Facet selection at a convex corner: the envelope formula

1. Geometry and premises

Consider the cross-section of a long oxide line near its right top edge. The coordinate x is horizontal, y points upward and t is time. The solid lies below the surface y(x,t). Subscripts x and t denote partial derivatives. The local slope is p = y_x, and the inclination θ to the horizontal is defined by p = −tan θ.

At t = 0 a flat top meets a sidewall of slope −m at the origin, with m positive and finite:

y(x,0) = 0 for x ≤ 0,   y(x,0) = −mx for x ≥ 0.   (1)

The result holds under three premises.

Premise 1. The surface is a single-valued height of bounded slope. The top and the sidewall extend without end, so no other corner takes part.

Premise 2. The speed V of the surface along its outward normal, positive for growth, is a function of the local slope alone and is the same for the line and the deposited film. This excludes shadowing, redeposition and reflected ions. The function is continuous and piecewise smooth, with a bounded derivative on every bounded range of slopes.

Premise 3. The surface is the limit of the surfaces obtained when a smoothing term εy_xx is added to the vertical speed and the positive coefficient ε tends to zero.

2. The equation of motion

A plane that advances by V dt along its normal rises at fixed x by V dt/cos θ. Since 1/cos θ = √(1 + p²), the height obeys

y_t = F(y_x),   F(p) = V(p)√(1 + p²).   (2)

Thus F(p) is the vertical growth rate of a plane of slope p. For each p, the moving plane

L(p; x,t) = px + tF(p)   (3)

solves (2) and passes through the original corner at t = 0.

Moving the two original faces and keeping the lower one gives the profile

W(x,t) = min[tF(0), −mx + tF(−m)].   (4)

It starts from (1) and satisfies (2) on both sides of its corner, whatever F is. At the corner y_x is undefined, so (2) cannot decide whether W is the true surface. Premise 3 supplies the missing condition.

3. The condition at a corner

With smoothing, the equation is y_t = F(y_x) + εy_xx. Let a smooth test function φ(x,t) touch its solution from above at a point with t > 0, meaning that φ = y at the point and φ ≥ y nearby. Then φ − y has a local minimum, so φ_t = y_t, φ_x = y_x and φ_xx ≥ y_xx there. Substitution gives

φ_t ≤ F(φ_x) + εφ_xx.

Touching from below reverses the inequality. For a fixed test function the last term vanishes with ε, which leaves two rules:

(A) Where a smooth φ touches the surface from above, φ_t ≤ F(φ_x).

(B) Where a smooth φ touches the surface from below, φ_t ≥ F(φ_x).

The rules contain no derivative of the surface itself, so they also apply at corners. A continuous function that obeys both is called a viscosity solution of (2).

We use the convergence and uniqueness theorem of Crandall and Lions. For F as in Premise 2 and an initial profile of bounded slope, the smoothed solutions converge as ε → 0. Their limit is the unique viscosity solution that has this initial profile and bounded difference quotients in x and t. It therefore suffices to find one function with these properties.

4. The envelope formula and its proof

Take the lowest of all planes (3) whose slopes lie between those of the two faces:

Y(x,t) = min over −m ≤ p ≤ 0 of [px + tF(p)].   (5)

The minimum exists because a continuous function is minimised over a closed, bounded interval. A slope that attains it is called a minimiser. Four checks show that Y is the surface.

Initial profile. At t = 0 the bracket is px. For x < 0 its least value is 0, at p = 0. For x > 0 it is −mx, at p = −m. This reproduces (1).

Bounded difference quotients. Increasing x by h > 0 changes each plane by an amount between −mh and 0, so it changes their minimum by an amount in the same range. Increasing t by τ changes the minimum by at most τ times the largest value of |F| on the interval.

Rule (B). Let φ touch Y from below at (x₀,t₀), and let p₀ be a minimiser there. Nearby, φ ≤ Y ≤ L(p₀; x,t), with equality at the point. The smooth function L − φ then has a local minimum, so its first derivatives vanish. Hence φ_x = p₀ and φ_t = F(p₀), and (B) holds with equality.

Rule (A). Let φ touch Y from above at (x₀,t₀), and write q for φ_x there. A small step h to the right changes φ by no less than it changes Y, hence by at least −mh. This gives q ≥ −m. A step to the left changes φ by at least 0, which gives q ≤ 0. So q is one of the slopes admitted in (5), and

Y(x₀,t₀) ≤ qx₀ + t₀F(q).   (6)

Next, multiplying x and t by λ > 0 multiplies every plane by λ, so Y(λx₀,λt₀) = λY(x₀,t₀). The function φ(λx₀,λt₀) − λY(x₀,t₀) therefore has a local minimum at λ = 1. Setting its derivative with respect to λ to zero gives

qx₀ + t₀φ_t = Y(x₀,t₀).   (7)

Inserting (7) into (6) and dividing by t₀ > 0 yields φ_t ≤ F(q), which is rule (A).

By the uniqueness theorem, y(x,t) = Y(x,t). Equation (5) is the envelope formula. Its proof required no assumption about the curvature of F.

5. Which slopes appear

For t > 0 put ξ = x/t. Equation (5) becomes

y = tη(ξ),   η(ξ) = min over −m ≤ p ≤ 0 of [F(p) + ξp].   (8)

The profile thus keeps its shape and grows in proportion to t.

Let C(p) be the lower convex envelope of F on −m ≤ p ≤ 0, that is, the largest convex function that nowhere exceeds F on this interval. It equals F at both ends and is straight wherever it lies below F.

By (8), the straight line ℓ(p) = η(ξ) − ξp nowhere exceeds F and meets it at the minimisers. A straight line is convex, so the definition of C gives

ℓ(p) ≤ C(p) ≤ F(p).   (9)

At a minimiser the outer members are equal, which forces C = F there. Wherever the surface has a slope, that slope is the minimiser, because the minimising plane touches the surface from above. Hence only slopes at which F lies on its lower convex envelope can appear. By (9), the minimum of C(p) + ξp is also η(ξ), so replacing F by C leaves the profile unchanged.

The slopes appear in a definite order. Let p and p̃ be minimisers at ξ and at a larger value ξ̃. Then

F(p) + ξp ≤ F(p̃) + ξp̃,   F(p̃) + ξ̃p̃ ≤ F(p) + ξ̃p.

Adding these gives (ξ̃ − ξ)(p̃ − p) ≤ 0, so p̃ ≤ p. The inclination never decreases from the top toward the sidewall.

6. Reading the profile from the envelope

Primes denote derivatives with respect to p. Three kinds of feature of C translate into three kinds of surface.

A curved part of C gives a curved surface. Where C = F and F″ > 0, the minimiser satisfies F′(p) + ξ = 0. With (5), the surface is

x = −tF′(p),   y = t[F(p) − pF′(p)].   (10)

Differentiating the first relation gives y_xx = dp/dx = −1/(tF″). The radius of curvature is therefore

R = (1 + p²)^(3/2)/|y_xx| = tF″(p)(1 + p²)^(3/2).   (11)

A straight part of C gives a sharp corner. Let it join the points of F at slopes u < v. Both are minimisers at the same ξ, so ux + tF(u) = vx + tF(v), or

x = −t[F(v) − F(u)]/(v − u).   (12)

At this position the surface slope jumps from v on the left to u on the right. The slopes in between occupy no width.

A kink of C gives a flat facet. If C′ jumps upward from C′₋ to C′₊ at some slope, that slope is the minimiser for all ξ between −C′₊ and −C′₋. The facet has the horizontal width t(C′₊ − C′₋). The ends of the interval act in the same way: the flat top occupies x ≤ −tC′(0), and the flat sidewall occupies x ≥ −tC′(−m), with one-sided derivatives.

At an interior kink, lines of several different gradients would touch F from below at one point. This is impossible where F is differentiable. A smooth F therefore creates no new flat facet, and any bevel that it creates is curved.

7. Two consequences

Survival of the corner. If F lies on or above the chord joining its values at −m and 0, then C is that chord. The minimum is attained at an end of the interval, and (5) reduces to W: the original corner stays sharp. If F dips below the chord at some slope, the plane of that slope passes below the corner of W. Then W is not the surface, and new slopes appear.

Clipping of the line. Setting x = 0 in (5) gives

y(0,t) = tF_min,   (13)

where F_min is the least value of F on the interval. If F_min < 0, the surface lies below the original corner. If F_min ≥ 0, every plane satisfies px + tF(p) ≥ px ≥ y(x,0), so the surface nowhere enters the original line. The line is therefore clipped if and only if F_min < 0.

8. Illustration: oxide deposition with oxygen-ion sputtering

Take a model oxide edge exposed to three processes. A conformal deposit grows at speed D along the normal. A directional deposit arrives vertically and grows at speed B on a horizontal surface. Oxygen ions arrive vertically and sputter a horizontal surface at speed S. Both vertical fluxes per unit surface area vary as cos θ, so

V = D + B cos θ − S f(θ) cos θ.

Here f is the sputter yield relative to normal incidence, assumed to have the form f = cos θ (1 + a sin²θ). Write c = cos θ = 1/√(1 + p²), so that dc/dp = −pc³. Equation (2) and two differentiations give

F = D/c + B − S[(1 + a)c − ac³],   (14)

F′ = pc[D + Sc²(1 + a − 3ac²)],   (15)

F″ = c³{D − S[15ac⁴ − (3 + 15a)c² + 2(1 + a)]}.   (16)

The assumed parameters are D = 0.6 nm/s, B = 2.2 nm/s, S = 0.8 nm/s and a = 4, and all results below belong to this model. The sidewall has m = 10, an inclination of 84.3°, and the process runs for t = 50 s.

Constructing the envelope. The factor in braces in (16) is a downward parabola in c². Its zeros lie at θ = 20.8° and θ = 65.2°. So F is convex between these inclinations and concave on either side of them.

We seek two tangents to the convex part, one through the end point of F at p = 0 and one through the end point at p = −m. Their points of contact p₁ and p₂ satisfy

F(p₁) − p₁F′(p₁) = F(0),

F(p₂) − (m + p₂)F′(p₂) = F(−m).   (17)

Numerical solution in the convex range gives p₁ = −0.597 and p₂ = −1.45, so p₂ < p₁.

Each tangent lies below F throughout the convex range. On the adjoining concave range, F minus the tangent is concave and non-negative at both ends, hence non-negative throughout. The two tangent segments and the arc of F between them thus form a convex function that nowhere exceeds F. No convex function below F can rise above a chord of F, so this function is C.

The profile. By section 6, the surface consists of the flat top, a sharp corner, a curved bevel, a second sharp corner and the flat sidewall. Equation (10) locates the ends of the bevel:

Upper end: θ = 30.9°, x = -42.7 nm, y = 100.0 nm.

Lower end: θ = 55.4°, x = 36.6 nm, y = 25.5 nm.

All inclinations strictly between 0 and 30.9°, and strictly between 55.4° and 84.3°, are absent. These gaps include parts of the convex range of F, so F″ > 0 is not sufficient for a slope to appear.

Compared with the profile W of (4), obtained by moving only the two original faces, the surface Y of (5) lies lower between x = -42.7 nm and x = 36.6 nm and coincides with it elsewhere. The figure shows both at t = 50 s for m = 10 and the assumed D, B, S and a, with the original corner at the origin. The single corner of W is replaced by a curved bevel that meets the flat top and the sidewall at two sharp corners.

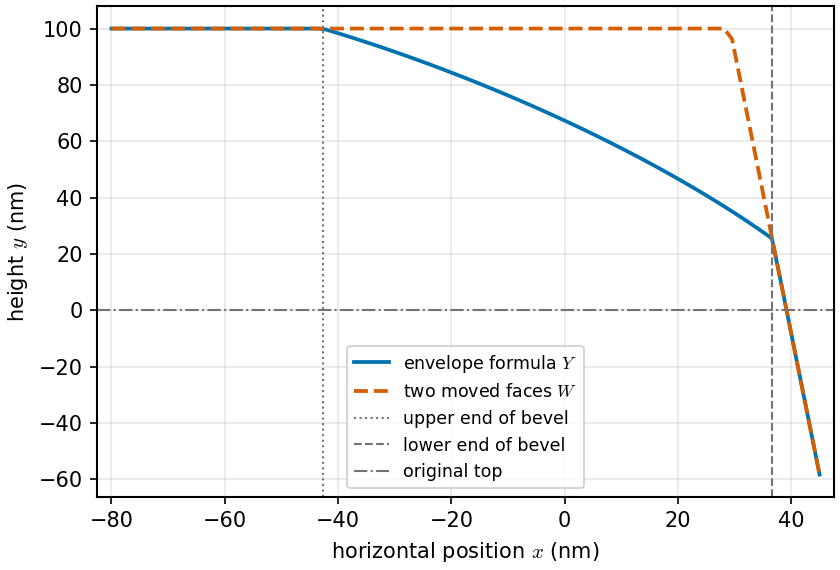

Above the original corner, x = 0 and (10) requires F′ = 0. On the bevel, (15) then gives 3aSc⁴ − (1 + a)Sc² − D = 0, whose positive root is

c² = [1 + a + √((1 + a)² + 12aD/S)]/(6a).   (18)

The inclination there is 43.1°, and (11) gives a radius of curvature of 291 nm. Equation (14) gives F_min = 1.35 nm/s. By (13), the original corner is covered by 67.3 nm of oxide, measured vertically, while the flat top has gained 100.0 nm. Since F_min is positive, the line is not clipped.

The rate B enters (14) as an additive constant, so changing it shifts the profile vertically and leaves the selected slopes unchanged. With the other parameters fixed, the top grows for B > S − D, and F_min is negative for B < 0.853 nm/s. For B between 0.200 and 0.853 nm/s, the model line therefore gains oxide on its top while the ions cut away its corner.